# Terminal thickness of plasma nitridation with sputtering

A silicon surface in an Ar/N₂ plasma receives reactive nitrogen, which builds a nitride film, and argon ions, which sputter that film away. In the model set out here, growth slows as the film thickens while removal continues at a constant speed, so the thickness settles where the two rates are equal. We derive the rate equation from an atom balance, solve it in closed form, and evaluate the solution for argon ions of 100 eV.

## Premises and conventions

The film thickness $x(t)$ is the distance from the outer surface to the nitride/silicon interface at time $t$. The depth $z$ is measured inward from the current outer surface, so the film occupies $0\le z\le x$. A flux is a number of particles per unit area and unit time. The model consists of six premises.

1. **Film.** The film is planar and uniform, and its thickness is a continuous variable. It contains $n$ atoms per unit volume, of which a fraction $c$ is nitrogen and $1-c$ is silicon. For the composition Si₃N₄, $c=4/7$. Both $n$ and $c$ are constant.
2. **Supply.** A constant flux $\Gamma_N$ of reactive nitrogen, counted in atoms and net of reflection, enters the outer surface.
3. **Transport.** Reactive nitrogen moves inward. In each depth element $dz$ it is deactivated with probability $dz/L$, where the attenuation length $L$ is constant. Deactivated nitrogen escapes without adding to the film. Transport is quasi-static: the flux profile is the steady one for the current thickness, and nitrogen in transit is not counted as part of the film.
4. **Reaction.** Each reactive nitrogen atom that reaches the interface is bound there as nitride. The silicon for this comes from the substrate, which contains $n_s$ atoms per unit volume.
5. **Sputtering.** A constant flux $\Gamma_i$ of Ar⁺ ions of energy $E$ strikes the surface at normal incidence. Each ion removes on average $Y$ atoms, with nitrogen and silicon in the proportions of the film. The yield $Y$ is positive and independent of $x$. Argon is not retained, sputtered atoms do not return, and no other process removes material.
6. **Start.** The silicon is bare when the plasma is switched on: $x(0)=0$.

## The rate equation

By premise 3, the reactive flux $\Gamma(z)$ loses the fraction $dz/L$ of itself between $z$ and $z+dz$. It therefore obeys $d\Gamma/dz=-\Gamma/L$, and premise 2 gives $\Gamma(0)=\Gamma_N$. Integrating across the film gives the flux that arrives at the interface:

$$\Gamma(x)=\Gamma_N\,e^{-x/L}. \tag{1}$$

By premise 1, the film holds $cnx$ nitrogen atoms per unit area. This number rises at the rate $\Gamma(x)$ by premise 4. By premise 5, the ions remove $Y\Gamma_i$ atoms per unit area and time, and the fraction $c$ of these is nitrogen. The nitrogen balance is

$$cn\,\frac{dx}{dt}=\Gamma_N\,e^{-x/L}-cY\Gamma_i. \tag{2}$$

Dividing by $cn$ gives the rate equation

$$\frac{dx}{dt}=v_0\,e^{-x/L}-s, \tag{3}$$

with the two constant speeds

$$v_0=\frac{\Gamma_N}{cn},\qquad s=\frac{Y\Gamma_i}{n}. \tag{4}$$

Here $v_0$ is the speed at which nitride forms at zero thickness, and $s$ is the speed at which sputtering removes it.

If $v_0\le s$, the right side of (3) is negative for every $x>0$, so no film can grow from the bare surface. From here on we require $v_0>s$, which by (4) is the condition $\Gamma_N>cY\Gamma_i$. This inequality and premises 1 to 6 are the range of validity of what follows. We define a dimensionless ratio and a time:

$$r=\frac{v_0}{s}>1,\qquad \tau=\frac{L}{s}. \tag{5}$$

## Solution

Equation (3) is nonlinear in $x$, but it becomes linear in the variable

$$y=e^{x/L}.$$

The map from $x$ to $y>0$ is one-to-one, so the substitution neither adds nor loses solutions. By the chain rule, and because $e^{-x/L}=1/y$,

$$\frac{dy}{dt}=\frac{y}{L}\,\frac{dx}{dt}=\frac{y}{L}\left(\frac{v_0}{y}-s\right)=\frac{v_0-sy}{L}=\frac{r-y}{\tau}. \tag{6}$$

Multiplying by the integrating factor $e^{t/\tau}$ and collecting terms gives

$$\frac{d}{dt}\left[(y-r)\,e^{t/\tau}\right]=e^{t/\tau}\left(\frac{dy}{dt}+\frac{y-r}{\tau}\right)=0.$$

The quantity in square brackets thus keeps its initial value $y(0)-r$, and

$$y(t)=r+\left[y(0)-r\right]e^{-t/\tau}. \tag{7}$$

Premise 6 sets $y(0)=1$. In the original variables the solution is

$$e^{x/L}=\frac{v_0}{s}-\left(\frac{v_0}{s}-1\right)e^{-st/L}, \tag{8}$$

or, after taking the logarithm,

$$x(t)=L\ln\left[r-(r-1)\,e^{-t/\tau}\right]. \tag{9}$$

For $t\ge0$ the argument of the logarithm lies in the interval $1\le y<r$. The thickness is therefore defined and non-negative at all times, as the derivation of (2) requires.

## Terminal thickness

Differentiating (9) gives

$$\frac{dx}{dt}=\frac{(v_0-s)\,e^{-t/\tau}}{r-(r-1)\,e^{-t/\tau}}. \tag{10}$$

This rate is positive. Its numerator falls with time and its denominator rises, so the film thickens ever more slowly from the initial rate $v_0-s$. As $t\to\infty$ the exponential in (9) vanishes, and $x$ approaches from below the **terminal thickness**

$$x_\infty=L\ln\frac{v_0}{s}=L\ln\frac{\Gamma_N}{cY\Gamma_i}. \tag{11}$$

Setting the right side of (2) to zero gives the same value. At $x_\infty$ the film transmits the fraction $e^{-x_\infty/L}=1/r$ of the entering nitrogen, and this fraction replaces the nitrogen that is sputtered away. The density $n$ cancels from (11) because this balance is one between two fluxes.

The terminal thickness does not depend on premise 6. If the process starts from a film of the same nitride with thickness $x_0$, then $y(0)=e^{x_0/L}$, and (7) still tends to $r$. A film with $x_0<x_\infty$ grows toward $x_\infty$, and a film with $x_0>x_\infty$ thins toward it. The terminal state is thus stable.

## Relaxation time

By (7), the difference $r-y$ decays as a single exponential with time constant $\tau$. To find how the thickness itself relaxes, subtract (9) from (11). The remaining deficit is

$$\Delta(t)=x_\infty-x(t)=-L\ln(1-u),\qquad u=\left(1-\frac1r\right)e^{-t/\tau}, \tag{12}$$

where $0<u<1$. Write $-\ln(1-u)=\int_0^u dw/(1-w)$. The integrand lies between $1$ and $1/(1-u)$, so

$$Lu<\Delta<\frac{Lu}{1-u}. \tag{13}$$

Since $u\to0$ at long times, the ratio $\Delta/(Lu)$ tends to $1$, and

$$\Delta(t)\sim L\left(1-\frac{s}{v_0}\right)e^{-t/\tau},\qquad \tau=\frac{L}{s}=\frac{nL}{Y\Gamma_i}. \tag{14}$$

The **relaxation time** $\tau$ is the time that sputtering takes to remove one attenuation length of film. It contains no $v_0$, and linearising (3) shows why. The slope of the right side of (3) with respect to $x$ is $-(v_0/L)\,e^{-x/L}$. At $x_\infty$ the growth term $v_0e^{-x/L}$ equals $s$, so the slope there is $-s/L=-1/\tau$ whatever the nitrogen supply.

## Time to reach a given fraction

Let $t_f$ be the time at which $x=fx_\infty$, with $0<f<1$. At that time $y=e^{f\ln r}=r^f$. Equation (8) then reads $(r-1)\,e^{-t_f/\tau}=r-r^f$, so

$$t_f=\tau\ln\frac{r-1}{r-r^f}. \tag{15}$$

For $f=1/2$ we can factor $r-1=(\sqrt r-1)(\sqrt r+1)$ and $r-\sqrt r=\sqrt r\,(\sqrt r-1)$, which gives

$$t_{1/2}=\tau\ln\left(1+\frac{1}{\sqrt r}\right)<\tau\ln2. \tag{16}$$

The curve $x_\infty(1-e^{-t/\tau})$ reaches half its final value at $\tau\ln2$. The film gets there sooner, although both curves have the same final value and the same late-time decay constant.

## Comparison with growth without sputtering

Equation (8) can be rearranged as

$$e^{x/L}=1+(v_0-s)\,\frac{1-e^{-st/L}}{s}.$$

As $s\to0$ at fixed $t$, the last fraction tends to $t/L$. The thickness with no sputtering is therefore

$$x_{\mathrm{ns}}(t)=L\ln\left(1+\frac{v_0t}{L}\right), \tag{17}$$

which increases without bound. Attenuation alone slows the growth to a logarithmic law, and the finite limit (11) needs the removal term as well. For $s>0$ and $t>0$, the inequality $1-e^{-st/L}<st/L$ gives $e^{x/L}<1+(v_0-s)t/L$, and hence $x(t)<x_{\mathrm{ns}}(t)$.

## Consumption of the substrate

Let $D(t)$ be the depth of the interface below the original silicon surface. The substrate has supplied $n_sD$ silicon atoms per unit area. Of these, $(1-c)nx$ are in the film and $(1-c)Y\Gamma_it=(1-c)nst$ have been sputtered. Conservation of silicon gives

$$D(t)=\beta\left[x(t)+st\right],\qquad \beta=\frac{(1-c)\,n}{n_s}. \tag{18}$$

Differentiating and using (3) gives $dD/dt=\beta v_0e^{-x/L}$, which tends to $\beta s$. In the terminal state a film of constant thickness therefore moves into the wafer at the speed $\beta s$, forming at its inner face as fast as it is removed at its outer face.

## Dependence on the plasma conditions

At fixed $L$, $c$ and $n$, and as long as $r>1$, equations (11) and (14) have three consequences:

- Doubling $\Gamma_N$ adds $L\ln2$ to $x_\infty$ and leaves $\tau$ unchanged.
- Doubling $Y\Gamma_i$ subtracts $L\ln2$ from $x_\infty$ and halves $\tau$.
- Doubling both leaves $x_\infty$ unchanged and halves $\tau$.

To bring in the ion energy we add one premise, an assumed yield law with a scale $Y_0$ and a threshold energy $E_{\mathrm{th}}$:

$$Y(E)=Y_0\left(\sqrt{\frac{E}{E_{\mathrm{th}}}}-1\right),\qquad E>E_{\mathrm{th}}. \tag{19}$$

If $\Gamma_N$, $\Gamma_i$ and $L$ are held fixed, the energy enters (11) through the term $-L\ln Y$. With $dY/dE=Y_0/(2\sqrt{EE_{\mathrm{th}}})$ we obtain

$$\frac{dx_\infty}{dE}=-\frac{L}{Y}\,\frac{dY}{dE}=-\frac{L}{2\left(E-\sqrt{EE_{\mathrm{th}}}\right)}. \tag{20}$$

The derivative is negative for $E>E_{\mathrm{th}}$, so more energetic ions give a thinner terminal film.

## Numerical illustration

Take an Ar/N₂ plasma that delivers argon ions of 100 eV to bare silicon, and a model film of composition Si₃N₄. The parameters below are assumed round values, so the results describe this model system.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Entering flux of reactive nitrogen | $\Gamma_N$ | 2.0 × 10¹⁵ cm⁻² s⁻¹ |
| Argon ion flux | $\Gamma_i$ | 3.0 × 10¹⁵ cm⁻² s⁻¹ |
| Attenuation length | $L$ | 1 nm |
| Atom density of the film | $n$ | 1.0 × 10²³ cm⁻³ |
| Atom density of the substrate | $n_s$ | 5.0 × 10²² cm⁻³ |
| Yield scale | $Y_0$ | 0.1 |
| Threshold energy | $E_{\mathrm{th}}$ | 30 eV |

Equation (19) gives a yield of 0.0826 atoms per ion. By (4), the initial formation speed $v_0$ is 0.350 nm/s and the sputtering speed $s$ is 0.0248 nm/s. Their ratio $r$ is 14.1, so the condition $r>1$ is met. Equations (11) and (14) give a **terminal thickness of 2.65 nm** and a **relaxation time of 40.4 s**.

By (16), the film reaches half its terminal thickness after 9.52 s, compared with 28.0 s for $\tau\ln2$. By (15), it reaches the fraction 0.9 after 55.9 s and the fraction 0.99 after 144 s. Doubling the ion flux would lower the terminal thickness to 1.96 nm. At the chosen ion energy, the slope (20) is −0.0111 nm/eV.

The time course follows from (9), (12), (17) and (18), with $\beta$ equal to 0.857:

| $t$ (s) | $x$ (nm) | $\Delta$ (nm) | $x_{\mathrm{ns}}$ (nm) | $D$ (nm) |
|---|---|---|---|---|
| 5 | 0.928 | 1.72 | 1.01 | 0.902 |
| 20 | 1.81 | 0.835 | 2.08 | 1.98 |
| 60 | 2.41 | 0.236 | 3.09 | 3.34 |
| 120 | 2.60 | 0.0487 | 3.76 | 4.78 |
| 240 | 2.65 | 0.00244 | 4.44 | 7.36 |

The ratio $\Delta/(Lu)$ falls from 2.10 in the first row to 1.001 in the last, in line with the asymptotic law (14). Between 120 s and 240 s the film gains 0.046 nm, while the interface advances 2.59 nm into the wafer. Further exposure adds at most 0.00244 nm to the film and consumes silicon at a speed that tends to 0.0212 nm/s.

The thickness $x(t)$ of (9) levels off at $x_\infty$ = 2.65 nm, while the thickness without sputtering (17), which starts out close to it, keeps rising. Both are plotted against time for ions of 100 eV and the assumed parameters above, together with the simple exponential $x_\infty(1-e^{-t/\tau})$ for the same $\tau$ = 40.4 s. The film runs ahead of this exponential, although the two approach the same limit.

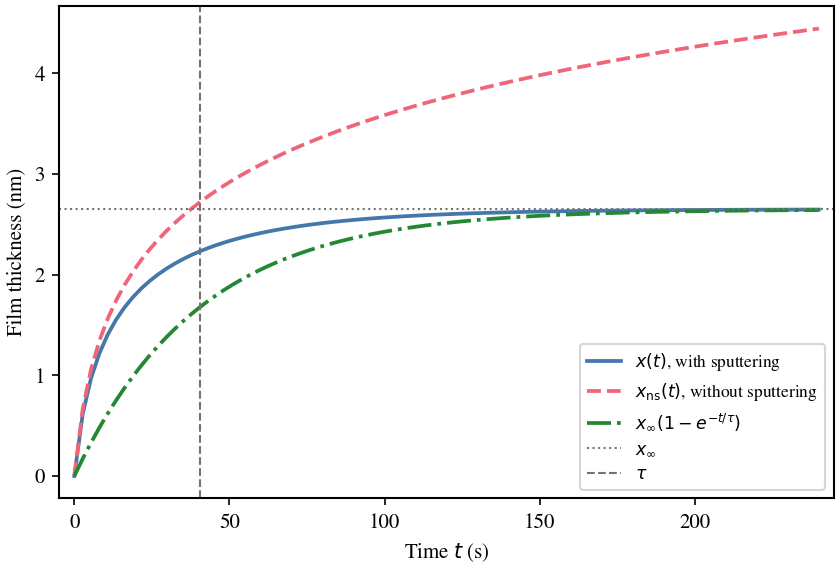

